\section*{Etch yield behind a film that slows ions as the square root of their energy}

An ion that strikes a dielectric through a fluorocarbon film spends part of its energy in the film. The problems below turn a stopping law and a yield law into a rule for the yield as a function of film thickness. At each \emph{Predict} line, cover the text below it and commit to an answer.

\paragraph{Premises and conventions.} Ions enter the film at normal incidence with energy $E_0$ and travel straight down. The depth $z$ is zero at the film surface and grows towards the substrate. The film has thickness $h$, which stays fixed while the yield is evaluated. Energy loss is continuous and has no spread, so all ions at a given depth have the same energy $E(z)$. While the ion moves,
\begin{equation}
\frac{dE}{dz}=-K\sqrt{E},\qquad K>0 .
\label{eq:stop}
\end{equation}
The yield $Y$ is the number of substrate silicon atoms removed per incident ion. An ion that reaches the substrate with energy $E$ gives
\begin{equation}
Y=A\left(\sqrt{E}-\sqrt{E_{\mathrm{th}}}\right)\quad\mbox{for } E\ge E_{\mathrm{th}},\qquad Y=0\quad\mbox{for } E<E_{\mathrm{th}},
\label{eq:yield}
\end{equation}
with $A>0$ and $0<E_{\mathrm{th}}<E_0$. With energies in eV and lengths in nm, $K$ has the unit $\mathrm{eV}^{1/2}\,\mathrm{nm}^{-1}$ and $A$ the unit $\mathrm{eV}^{-1/2}$.

\subsection*{Problem 1. How does the energy fall with depth?}

Solve (\ref{eq:stop}) for $E(z)$ and find the depth $R$ at which the ion comes to rest.

\paragraph{Predict.} Halfway to the depth $R$, does the ion have half its energy, more than half, or less?

\paragraph{Solution.} The right-hand side of (\ref{eq:stop}) contains $\sqrt{E}$, which suggests the variable $u=\sqrt{E}$. Then $E=u^2$, and the chain rule gives
\begin{equation}
2u\,\frac{du}{dz}=-Ku .
\end{equation}
While the ion moves, $u>0$, so both sides can be divided by $2u$:
\begin{equation}
\frac{du}{dz}=-\frac{K}{2} .
\end{equation}
The slope is constant. With $u(0)=\sqrt{E_0}$,
\begin{equation}
\sqrt{E(z)}=\sqrt{E_0}-\frac{Kz}{2},\qquad 0\le z\le R,\qquad R=\frac{2\sqrt{E_0}}{K} .
\label{eq:root}
\end{equation}
At $z=R/2$ the root has fallen to half its initial value, so the energy has fallen to a quarter. The answer to the prediction is \emph{less than half}.

Squaring (\ref{eq:root}) gives a parabola,
\begin{equation}
E(z)=\left(\sqrt{E_0}-\frac{Kz}{2}\right)^2 ,
\end{equation}
whose formula rises again beyond $z=R$. That branch would have $dE/dz>0$, which contradicts (\ref{eq:stop}). The ion therefore follows the parabola down to its lowest point and stays at rest there.

\subsection*{Problem 2. What yield is left behind the film?}

Combine the energy at the bottom of the film with (\ref{eq:yield}). Find the thickness $h_{\mathrm{s}}$ at which etching stops.

\paragraph{Predict.} Is $h_{\mathrm{s}}$ equal to $R$, or smaller? What shape does the curve $Y(h)$ have?

\paragraph{Solution.} The ion reaches the substrate with $\sqrt{E(h)}=\sqrt{E_0}-Kh/2$. As long as this is at least $\sqrt{E_{\mathrm{th}}}$, insertion into (\ref{eq:yield}) gives
\begin{equation}
Y(h)=A\left(\sqrt{E_0}-\sqrt{E_{\mathrm{th}}}-\frac{Kh}{2}\right),\qquad 0\le h\le h_{\mathrm{s}} .
\label{eq:linear}
\end{equation}
The curve is a straight line with slope $-AK/2$. The slope contains neither $E_0$ nor $E_{\mathrm{th}}$. Setting the bracket to zero gives
\begin{equation}
h_{\mathrm{s}}=\frac{2\left(\sqrt{E_0}-\sqrt{E_{\mathrm{th}}}\right)}{K}=R-\frac{2\sqrt{E_{\mathrm{th}}}}{K} .
\label{eq:hs}
\end{equation}
So $h_{\mathrm{s}}<R$: at the etch stop the ion still reaches the substrate, with the threshold energy. For $h>h_{\mathrm{s}}$ it arrives below threshold or comes to rest in the film, and $Y=0$ in both cases.

Let $Y_0=Y(0)=A(\sqrt{E_0}-\sqrt{E_{\mathrm{th}}})$ be the yield of the bare substrate. Dividing (\ref{eq:linear}) by $Y_0$ removes $A$:
\begin{equation}
\frac{Y(h)}{Y_0}=1-\frac{h}{h_{\mathrm{s}}},\qquad 0\le h\le h_{\mathrm{s}} .
\label{eq:reduced}
\end{equation}
Half the stopping thickness costs half the yield.

\subsection*{Problem 3. Where does the straight line come from?}

Replace the two square roots by general powers: $dE/dz=-K_pE^p$ in the film, and $Y=A_q(E^q-E_{\mathrm{th}}^q)$ above threshold, with $K_p,A_q,q>0$. For which exponents is $Y(h)$ straight?

\paragraph{Predict.} Keep the square-root yield, but let the ion lose the same energy in each nanometre. Does the yield curve get steeper or flatter as the film thickens?

\paragraph{Solution.} Differentiate the yield with respect to thickness, with $E$ taken at the bottom of the film:
\begin{equation}
\frac{dY}{dh}=A_q\,qE^{q-1}\,\frac{dE}{dh}=-A_qK_p\,q\,E^{p+q-1} .
\label{eq:slope}
\end{equation}
The energy $E$ falls strictly as $h$ grows. The slope is therefore constant if and only if the exponent of $E$ vanishes:
\begin{equation}
p+q=1 .
\end{equation}
Square-root stopping and a square-root yield have $p=q=1/2$ and meet this condition. The straight line thus comes from a match between the two laws.

In the case set for prediction, $p=0$ and $q=1/2$. The magnitude of the slope is then proportional to $E^{-1/2}$, which grows as the ion slows. The curve gets \emph{steeper} towards the etch stop. For $p+q>1$ the opposite happens, and the curve flattens.

\subsection*{Problem 4. Can $K$ and $A$ be traded for plainer quantities?}

Let $S_0$ be the energy loss per unit length at the film surface, where the ion has energy $E_0$. Express $h_{\mathrm{s}}$ and $E(h)$ through $S_0$. Compare $h_{\mathrm{s}}$ with the estimate $h_{\mathrm{c}}$ that keeps the loss at $S_0$ all the way down.

\paragraph{Predict.} Which is larger, $h_{\mathrm{s}}$ or $h_{\mathrm{c}}$?

\paragraph{Solution.} From (\ref{eq:stop}), $S_0=K\sqrt{E_0}$, so
\begin{equation}
K=\frac{S_0}{\sqrt{E_0}},\qquad A=\frac{Y_0}{\sqrt{E_0}-\sqrt{E_{\mathrm{th}}}} .
\label{eq:KA}
\end{equation}
Write $r=\sqrt{E_{\mathrm{th}}/E_0}$, which lies between 0 and 1. Inserting $K$ into (\ref{eq:root}) and (\ref{eq:hs}) gives
\begin{equation}
E(h)=E_0\left(1-\frac{S_0h}{2E_0}\right)^2\quad (h\le R),\qquad h_{\mathrm{s}}=\frac{2E_0}{S_0}(1-r) .
\label{eq:S0}
\end{equation}
With constant loss, the ion reaches threshold at
\begin{equation}
h_{\mathrm{c}}=\frac{E_0-E_{\mathrm{th}}}{S_0}=\frac{E_0}{S_0}(1-r)(1+r) .
\end{equation}
The ratio is
\begin{equation}
\frac{h_{\mathrm{s}}}{h_{\mathrm{c}}}=\frac{2}{1+r} ,
\label{eq:ratio}
\end{equation}
which lies between 1 and 2. The true stopping thickness of the model is the larger one, because the ion loses energy more slowly as it slows down.

\subsection*{Problem 5. How much ion energy buys back the yield?}

A film of thickness $h\le R$ covers the substrate. Find the incident energy $E_{\mathrm{r}}$ that restores the bare yield $Y_0$, with $K$, $A$ and $E_{\mathrm{th}}$ unchanged. Find also the smallest incident energy $E_{\min}$ that reaches threshold behind a film of any given thickness.

\paragraph{Predict.} At incident energy $E_0$ the film takes the energy $E_0-E(h)$. Is it enough to add this amount to the incident energy?

\paragraph{Solution.} The yield returns to $Y_0$ when the ion arrives at the substrate with energy $E_0$. Applying (\ref{eq:root}) to an ion that starts with $E_{\mathrm{r}}$ gives $\sqrt{E_{\mathrm{r}}}-Kh/2=\sqrt{E_0}$, hence
\begin{equation}
E_{\mathrm{r}}=\left(\sqrt{E_0}+\frac{Kh}{2}\right)^2 .
\label{eq:Er}
\end{equation}
Compare the added energy with the energy lost before:
\begin{equation}
E_{\mathrm{r}}-E_0=K\sqrt{E_0}\,h+\frac{K^2h^2}{4},\qquad
E_0-E(h)=K\sqrt{E_0}\,h-\frac{K^2h^2}{4} .
\end{equation}
The first exceeds the second by $K^2h^2/2$. Adding the old loss is \emph{not enough}, because the faster ion loses more energy in the same film.

For the smallest useful energy, the ion must arrive with $E_{\mathrm{th}}$. The same step gives
\begin{equation}
E_{\min}=\left(\sqrt{E_{\mathrm{th}}}+\frac{Kh}{2}\right)^2 .
\label{eq:Emin}
\end{equation}
A small change of incident energy moves the etch stop at the rate
\begin{equation}
\frac{dh_{\mathrm{s}}}{dE_0}=\frac{1}{K\sqrt{E_0}}=\frac{1}{S_0} .
\end{equation}
A little extra energy is thus spent at the loss rate of the film surface.

\subsection*{Problem 6. What if the film is uneven?}

Let the thickness vary over the surface with mean $m$. Ions arrive with equal flux everywhere, and each one crosses the local thickness vertically. Find the mean yield $\overline{Y}$, first when the whole film is thinner than $h_{\mathrm{s}}$, then when the thickness is spread uniformly between $m-w$ and $m+w$ and this interval contains $h_{\mathrm{s}}$. Here $0<w\le m$.

\paragraph{Predict.} The mean thickness equals $h_{\mathrm{s}}$. Does etching stop on average?

\paragraph{Solution.} If every local thickness is at most $h_{\mathrm{s}}$, then (\ref{eq:reduced}) holds everywhere. The mean of a linear function is the function of the mean, so
\begin{equation}
\overline{Y}=Y_0\left(1-\frac{m}{h_{\mathrm{s}}}\right) .
\end{equation}
The unevenness drops out.

In the second case the places thicker than $h_{\mathrm{s}}$ contribute zero, not a negative yield. The integral therefore ends at $h_{\mathrm{s}}$:
\begin{equation}
\overline{Y}=\frac{Y_0}{2w}\int_{m-w}^{h_{\mathrm{s}}}\left(1-\frac{h}{h_{\mathrm{s}}}\right)dh
=\frac{Y_0\,(h_{\mathrm{s}}-m+w)^2}{4w\,h_{\mathrm{s}}} .
\label{eq:mean}
\end{equation}
For $m=h_{\mathrm{s}}$ this becomes
\begin{equation}
\overline{Y}=\frac{Y_0\,w}{4h_{\mathrm{s}}} ,
\label{eq:meanstop}
\end{equation}
which is positive. Etching continues \emph{on average}, carried by the thinner half of the film.

\subsection*{Problem 7. $\mathrm{CF_3^+}$ at 400 eV on silicon nitride}

A fluorocarbon film covers $\mathrm{Si_3N_4}$, and $\mathrm{CF_3^+}$ ions enter it at $E_0=$ 400 eV. Treat each ion as one effective projectile: a single energy $E$ describes it throughout the film, and no separate account is kept of its carbon and fluorine atoms.

The model parameters are assumed: an initial loss $S_0=$ 200 eV/nm, a threshold $E_{\mathrm{th}}=$ 50 eV, and a bare yield $Y_0=$ 0.8 silicon atoms per ion. The numbers that follow belong to this model.

Find (a) $K$, $A$ and the etch-stop thickness; (b) the energy at the nitride and the yield behind films of 0.5 nm, 1.0 nm and 2.0 nm; (c) the incident energy that restores the bare yield behind 1.0 nm; (d) the smallest incident energy that reaches threshold behind 3.0 nm; (e) the mean yield when the mean thickness equals $h_{\mathrm{s}}$ and the thickness is spread uniformly with half-width $w=$ 0.5 nm.

\paragraph{Predict.} In part (b), the step from no film to 1.0 nm and the step from 1.0 nm to 2.0 nm add equal thicknesses. Which of the two costs more energy? Which costs more yield?

\paragraph{Solution.} (a) Equation (\ref{eq:KA}) gives $K=$ 10 $\mathrm{eV}^{1/2}\,\mathrm{nm}^{-1}$ and $A=$ 0.0619 $\mathrm{eV}^{-1/2}$. The etch stop follows from (\ref{eq:S0}):
\begin{equation}
h_{\mathrm{s}}=\frac{2E_0}{S_0}\left(1-\sqrt{\frac{E_{\mathrm{th}}}{E_0}}\right)=2.59\ \mathrm{nm} .
\end{equation}
The ion would come to rest at $R=2E_0/S_0=$ 4 nm. A constant loss $S_0$ would have put the etch stop at 1.75 nm, smaller by the factor in (\ref{eq:ratio}).

(b) All three films are thinner than $h_{\mathrm{s}}$, so (\ref{eq:S0}) and (\ref{eq:reduced}) apply:

\begin{center}
\begin{tabular}{ccc}
\hline
$h$ (nm) & $E(h)$ (eV) & $Y(h)$ \\
\hline
0 & 400 & 0.8 \\
0.5 & 306 & 0.645 \\
1.0 & 225 & 0.491 \\
2.0 & 100 & 0.181 \\
\hline
\end{tabular}
\end{center}

The first step costs 175 eV and the second 125 eV. The yield falls by 0.309 in the first step and by 0.309 in the second. The first step costs more energy, and both cost the same yield. Equal thicknesses take equal amounts from $\sqrt{E}$, and the yield is linear in $\sqrt{E}$.

The film thickness $h$ runs from 0 to $R$ in the figure, which shows the energy at the nitride and the yield, each as a fraction of its value without a film, for fixed $E_0=$ 400 eV, $S_0=$ 200 eV/nm and $E_{\mathrm{th}}=$ 50 eV. The energy follows a curve that flattens with thickness, while the yield falls along a straight line. The yield reaches zero at $h_{\mathrm{s}}$, where the energy curve crosses the threshold.

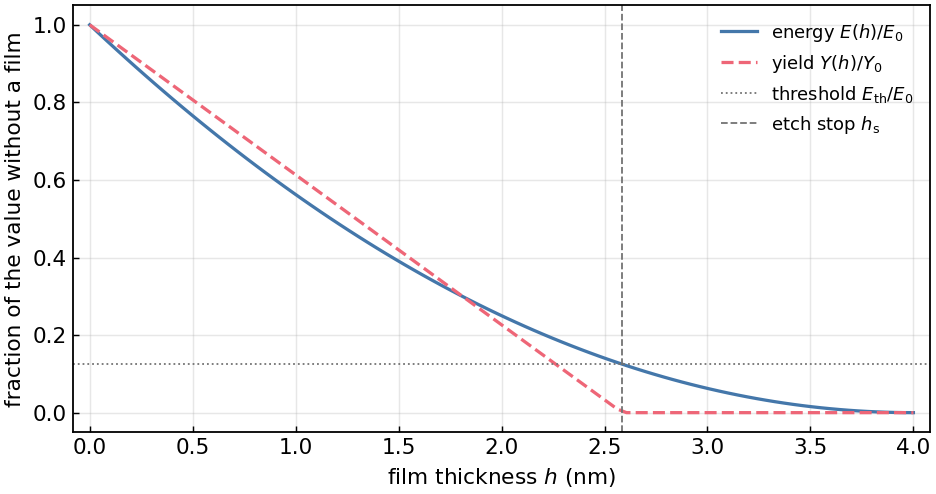

(c) Equation (\ref{eq:Er}) with $K=S_0/\sqrt{E_0}$ gives
\begin{equation}
E_{\mathrm{r}}=E_0\left(1+\frac{S_0h}{2E_0}\right)^2=625\ \mathrm{eV} .
\end{equation}
The added energy is 225 eV, more than the 175 eV that the film took at the original incident energy.

(d) A film of 3.0 nm is thicker than $h_{\mathrm{s}}$, so the yield at 400 eV is zero. By (\ref{eq:Emin}) the incident energy must exceed
\begin{equation}
E_{\min}=E_0\left(\sqrt{\frac{E_{\mathrm{th}}}{E_0}}+\frac{S_0h}{2E_0}\right)^2=487\ \mathrm{eV}
\end{equation}
before the yield becomes positive.

(e) Equation (\ref{eq:meanstop}) gives $\overline{Y}=$ 0.0387 silicon atoms per ion. A uniform film of the same mean thickness gives zero.

For the assumed parameters, the yield at 400 eV falls along one straight line up to the etch stop: it starts at $Y_0=$ 0.8, loses 0.309 per nanometre of film, and reaches zero at $h_{\mathrm{s}}=$ 2.59 nm.